# Hydrogen loss from a Si-Ge surface with fast site exchange

A silicon-germanium surface holds hydrogen on two kinds of site. Si binds H more strongly and Ge releases it faster. When H moves between the sites much faster than it desorbs, one rate constant describes the loss of the whole H layer. This guide derives that constant. At each **Predict** mark, cover the lines below it, write down your answer, and then read on.

## Premises and conventions

1. **Sites.** The surface has a large, fixed number of sites. A fraction $x$ are Ge sites and a fraction $1-x$ are Si sites, with $0<x<1$. Each site holds one H atom or none, and H atoms on different sites do not interact.
2. **Energies.** The binding energy $E_i>0$ is the energy needed to take an H atom from its lowest level on a site of kind $i$ to a common reference level. The adsorbed level therefore lies at $-E_i$. The extra binding on Si is
$$\Delta E=E_{\rm Si}-E_{\rm Ge}>0 .$$
3. **Equal site entropy.** The partition function $q(T)$ of the motion of an adsorbed H atom, counted from its lowest level, is the same on both kinds of site.
4. **Desorption.** Loss is first order in each population. The constant $k_i$ is the number of H atoms lost per unit time per H atom on sites of kind $i$. Both atoms of a departing H$_2$ molecule are counted. The constants do not depend on coverage.
5. **No supply.** The precursor flow has been stopped, and desorbed hydrogen does not return.
6. **Fast exchange.** Transfer of H between Si and Ge sites keeps the two populations in mutual equilibrium while desorption proceeds. Step 5 turns this premise into a limit with a bound.
7. **Low coverage.** The result is the limit of small total coverage. Step 6 gives a bound for finite coverage.

The site occupation $\theta_i$ is the occupied fraction of the sites of kind $i$. The populations per surface site of either kind are

$$n_{\rm Si}=(1-x)\,\theta_{\rm Si},\qquad n_{\rm Ge}=x\,\theta_{\rm Ge},\qquad \theta=n_{\rm Si}+n_{\rm Ge}.$$

The last quantity, $\theta$, is the total coverage. The Boltzmann constant is written $k_{\rm B}$ to keep it apart from the rate constants.

## Step 1. Occupation of one site

Choose one site. All the other sites act as a reservoir of H with chemical potential $\mu$, measured from the common reference level. Define $\zeta=e^{\mu/k_{\rm B}T}$.

**Predict:** what are the statistical weights of the empty and the occupied site?

The empty site has weight 1. The occupied site has the reservoir factor $\zeta$, the motion factor $q$ and the Boltzmann factor of the level $-E_i$, so its weight is $\zeta q\,e^{E_i/k_{\rm B}T}$. The probability of occupation is the occupied weight divided by the sum of both:

$$\theta_i=\frac{\zeta q\,e^{E_i/k_{\rm B}T}}{1+\zeta q\,e^{E_i/k_{\rm B}T}} .$$

The probability of an empty site is $1-\theta_i=1/(1+\zeta q\,e^{E_i/k_{\rm B}T})$. Dividing the two removes the common denominator:

$$\frac{\theta_i}{1-\theta_i}=\zeta q\,e^{E_i/k_{\rm B}T}.$$

## Step 2. The exchange constant

Mutual equilibrium means that both kinds of site see the same $\mu$, and hence the same $\zeta$.

**Predict:** divide the last equation for Si by the one for Ge. Which quantities survive?

Both $\zeta$ and $q$ cancel, the latter by the premise of equal site entropy. The energy difference remains:

$$\frac{\theta_{\rm Si}\,(1-\theta_{\rm Ge})}{\theta_{\rm Ge}\,(1-\theta_{\rm Si})}=e^{(E_{\rm Si}-E_{\rm Ge})/k_{\rm B}T}=e^{\Delta E/k_{\rm B}T}\equiv K .$$

This is the equilibrium constant of the transfer

$$\text{Ge–H}+\text{Si (empty)}\rightleftharpoons\text{Ge (empty)}+\text{Si–H}.$$

Since $\Delta E>0$, $K>1$: a Si site is more likely to be occupied than a Ge site.

## Step 3. Where the hydrogen sits

Solve the exchange relation for the ratio of occupations:

$$\frac{\theta_{\rm Si}}{\theta_{\rm Ge}}=K',\qquad K'=K\,\frac{1-\theta_{\rm Si}}{1-\theta_{\rm Ge}} .$$

From the definition of $\theta$, $\theta_{\rm Si}\le\theta/(1-x)$ and $\theta_{\rm Ge}\le\theta/x$. Both occupations therefore vanish as $\theta\to0$, and $K'\to K$. At low coverage,

$$\theta_{\rm Si}=K\,\theta_{\rm Ge}.$$

**Predict:** is the ratio of the populations $n_{\rm Si}/n_{\rm Ge}$ also equal to $K$?

It is not, in general, because the numbers of sites differ. Each occupation must be multiplied by its site fraction:

$$\frac{n_{\rm Si}}{n_{\rm Ge}}=\frac{(1-x)K}{x}.$$

Let $p_i=n_i/\theta$ be the share of all H atoms that sit on sites of kind $i$. The shares add up to 1, so

$$p_{\rm Si}=\frac{(1-x)K}{(1-x)K+x},\qquad p_{\rm Ge}=\frac{x}{(1-x)K+x}.$$

## Step 4. The effective rate constant

Now count the H atoms lost from the whole surface.

**Predict:** do the transfer rates between Si and Ge appear in the equation for $d\theta/dt$?

They cancel. A transfer removes one atom from one population and adds it to the other, which leaves $\theta$ unchanged. Desorption remains:

$$\frac{d\theta}{dt}=-k_{\rm Si}n_{\rm Si}-k_{\rm Ge}n_{\rm Ge}.$$

Insert $n_i=p_i\theta$:

$$\frac{d\theta}{dt}=-\left(p_{\rm Si}k_{\rm Si}+p_{\rm Ge}k_{\rm Ge}\right)\theta=-k_{\rm eff}\,\theta .$$

With the shares from Step 3 this gives the result:

$$\boxed{\,k_{\rm eff}=\frac{(1-x)K\,k_{\rm Si}+x\,k_{\rm Ge}}{(1-x)K+x},\qquad K=e^{\Delta E/k_{\rm B}T}\,}$$

At fixed temperature and composition $k_{\rm eff}$ is constant, so $\theta(t)=\theta(0)\,e^{-k_{\rm eff}t}$. The coverage falls to half in the time $\ln 2/k_{\rm eff}$.

## Step 5. How fast is fast exchange?

Step 4 took the equilibrium shares for granted. To test this at low coverage, give the transfer a finite speed. Let $a$ be the transfer rate per H atom from Si to Ge, and $b$ the rate per H atom from Ge to Si. Treat each population as well mixed, so that

$$\frac{dn_{\rm Si}}{dt}=-(k_{\rm Si}+a)\,n_{\rm Si}+b\,n_{\rm Ge},$$

$$\frac{dn_{\rm Ge}}{dt}=a\,n_{\rm Si}-(k_{\rm Ge}+b)\,n_{\rm Ge}.$$

**Predict:** can $a$ and $b$ be chosen independently?

They cannot. Without desorption, equilibrium requires $a\,n_{\rm Si}=b\,n_{\rm Ge}$. Step 3 then fixes $b/a=(1-x)K/x$. With the total exchange rate $\Gamma=a+b$, this means

$$b=p_{\rm Si}\Gamma,\qquad a=p_{\rm Ge}\Gamma .$$

Look for solutions in which both populations vary as $e^{-\lambda t}$. A nonzero solution requires a vanishing determinant:

$$(k_{\rm Si}-\lambda+a)(k_{\rm Ge}-\lambda+b)-ab=0 .$$

Multiply out. The products $ab$ cancel, which leaves

$$(k_{\rm Si}-\lambda)(k_{\rm Ge}-\lambda)+b(k_{\rm Si}-\lambda)+a(k_{\rm Ge}-\lambda)=0 .$$

The last two terms are $\Gamma(p_{\rm Si}k_{\rm Si}+p_{\rm Ge}k_{\rm Ge}-\lambda)=\Gamma(k_{\rm eff}-\lambda)$. Hence

$$(\lambda-k_{\rm Si})(\lambda-k_{\rm Ge})=\Gamma(\lambda-k_{\rm eff}).$$

Take $k_{\rm Ge}>k_{\rm Si}>0$, and let $f(\lambda)$ be the left side minus the right side. Since $k_{\rm eff}$ is a weighted mean, it lies between the two constants, and

$$f(k_{\rm Si})=\Gamma(k_{\rm eff}-k_{\rm Si})>0,\qquad f(k_{\rm Ge})=-\Gamma(k_{\rm Ge}-k_{\rm eff})<0 .$$

One root, $\lambda_1$, therefore lies between $k_{\rm Si}$ and $k_{\rm Ge}$. As $f$ grows without bound at large $\lambda$, the other root, $\lambda_2$, lies above $k_{\rm Ge}$.

**Predict:** is the slow rate $\lambda_1$ above or below $k_{\rm eff}$?

Between $k_{\rm Si}$ and $k_{\rm Ge}$ the product $(\lambda-k_{\rm Si})(\lambda-k_{\rm Ge})$ is negative, so $\lambda_1<k_{\rm eff}$. The magnitude of the product is largest midway between the constants, where it equals $(k_{\rm Ge}-k_{\rm Si})^2/4$. This gives the bound

$$0<k_{\rm eff}-\lambda_1\le\frac{(k_{\rm Ge}-k_{\rm Si})^2}{4\Gamma}.$$

For fixed desorption constants, $\lambda_1\to k_{\rm eff}$ as $\Gamma\to\infty$. The sum of the roots is $k_{\rm Si}+k_{\rm Ge}+\Gamma$, and $\lambda_1<k_{\rm Ge}$, so $\lambda_2>\Gamma+k_{\rm Si}$. The second mode thus decays by more than a factor $e$ in each interval $1/\Gamma$. After it has died out, the layer decays at the rate $\lambda_1$.

## Step 6. How low is low coverage?

Return to exchange equilibrium, now at finite $\theta$. Steps 3 and 4 hold with $K'$ in place of $K$. The loss rate per H atom is then

$$k(\theta)=\frac{(1-x)K'k_{\rm Si}+x\,k_{\rm Ge}}{(1-x)K'+x}.$$

**Predict:** does filling the surface raise or lower this rate when $k_{\rm Ge}>k_{\rm Si}$?

Because $K>1$, $\theta_{\rm Si}>\theta_{\rm Ge}$, and so $K'<K$: the Si sites fill up first, and a larger share of H is left to Ge. To see the effect on the rate, differentiate the boxed formula with respect to $K$. By the quotient rule, the terms in $(1-x)K\,k_{\rm Si}$ cancel in the numerator, and

$$\frac{\partial k_{\rm eff}}{\partial K}=-\frac{x(1-x)(k_{\rm Ge}-k_{\rm Si})}{[(1-x)K+x]^2}<0 .$$

A smaller exchange constant gives a larger rate, so $k(\theta)>k_{\rm eff}$. For an upper bound, use $1-\theta_{\rm Ge}\le1$ and $\theta_{\rm Si}\le\theta/(1-x)$:

$$K'\ge K\left(1-\frac{\theta}{1-x}\right),\qquad \theta<1-x .$$

The rate $k(\theta)$ therefore lies between $k_{\rm eff}$ and the value $k_{\rm up}$ that the boxed formula gives when $K$ is replaced by this lower bound. As $\theta\to0$ the two limits meet.

## Step 7. Read the formula

**Predict:** what does $k_{\rm eff}$ become for $x\to0$, for $x\to1$, and for $K=1$?

The first two limits are $k_{\rm Si}$ and $k_{\rm Ge}$. For $K=1$ the H atoms are spread evenly over the sites, and the result is the site average

$$\bar k=(1-x)k_{\rm Si}+x\,k_{\rm Ge}.$$

For other $K$, subtract $\bar k$ from the boxed formula. The Ge share differs from the Ge site fraction by

$$p_{\rm Ge}-x=-\frac{x(1-x)(K-1)}{(1-x)K+x},$$

and the Si share differs from $1-x$ by the opposite amount. Hence

$$k_{\rm eff}-\bar k=-\frac{x(1-x)(K-1)(k_{\rm Ge}-k_{\rm Si})}{(1-x)K+x}.$$

With $K>1$ and $k_{\rm Ge}>k_{\rm Si}$, stronger binding on Si holds hydrogen away from the faster exit and lowers the rate below the site average.

**Predict:** which fraction of the desorbing atoms leaves from Ge sites?

Divide the Ge term of the loss by the total loss:

$$f_{\rm Ge}=\frac{x\,k_{\rm Ge}}{(1-x)K\,k_{\rm Si}+x\,k_{\rm Ge}}.$$

The two exits carry equal losses when $x\,k_{\rm Ge}=(1-x)K\,k_{\rm Si}$. Solving for $x$ gives

$$x_{1/2}=\frac{K\,k_{\rm Si}}{K\,k_{\rm Si}+k_{\rm Ge}}.$$

Above this Ge fraction, most of the hydrogen leaves from Ge sites.

## Numerical illustration

Consider a Si$_{1-x}$Ge$_x$ growth surface with $x=$ 0.2 at 823 K, just after the precursor flow has been stopped. The Ge fraction of the surface sites is assumed equal to that of the alloy. The other parameters belong to a model surface:

- assumed extra binding on Si: $\Delta E=$ 0.2 eV
- assumed desorption constants at this temperature: $k_{\rm Si}=$ 0.5 s$^{-1}$ and $k_{\rm Ge}=$ 50 s$^{-1}$
- assumed total exchange rate: $\Gamma=$ 10⁶ s$^{-1}$
- assumed initial coverage: $\theta(0)=$ 0.01

**Predict:** Ge has the smaller number of sites and binds H more weakly. Can it still carry most of the desorption?

Work through the formulas in order.

| Quantity | Value |
|---|---|
| Exchange constant $K$ | 16.8 |
| Share of H on Ge, $p_{\rm Ge}$ | 1.47 % |
| Effective constant $k_{\rm eff}$ | 1.23 s$^{-1}$ |
| Site average $\bar k$ | 10.4 s$^{-1}$ |
| Fraction desorbing from Ge, $f_{\rm Ge}$ | 59.8 % |
| Ge fraction for equal losses, $x_{1/2}$ | 0.144 |

The alloy lies above $x_{1/2}$, so the Ge sites do carry most of the loss, although they hold the smaller share of the hydrogen.

The rate constant of hydrogen loss is plotted against the Ge fraction $x$, both as $k_{\rm eff}$ and as the site average $\bar k$, at 823 K with $\Delta E=$ 0.2 eV, $k_{\rm Si}=$ 0.5 s$^{-1}$ and $k_{\rm Ge}=$ 50 s$^{-1}$ held fixed. Both curves run from $k_{\rm Si}$ to $k_{\rm Ge}$, but $k_{\rm eff}$ sags far below the straight line of the site average and makes most of its rise close to the Ge end. The vertical line marks the model surface at $x=$ 0.2.

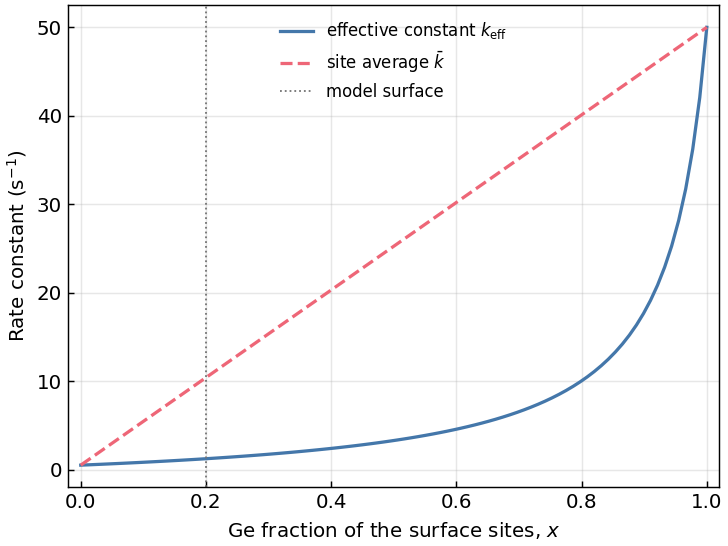

Now check the two limits. By Step 5, finite exchange speed lowers the rate constant by at most 6.1 × 10⁻⁴ s$^{-1}$. By Step 6, with exchange equilibrium held, the initial loss rate per H atom lies between $k_{\rm eff}$ and $k_{\rm up}=$ 1.24 s$^{-1}$. The upper limit also covers all later times, because the coverage falls.

In the limit of low coverage and fast exchange, the hydrogen coverage of this model surface halves in $\ln2/k_{\rm eff}=$ 0.565 s.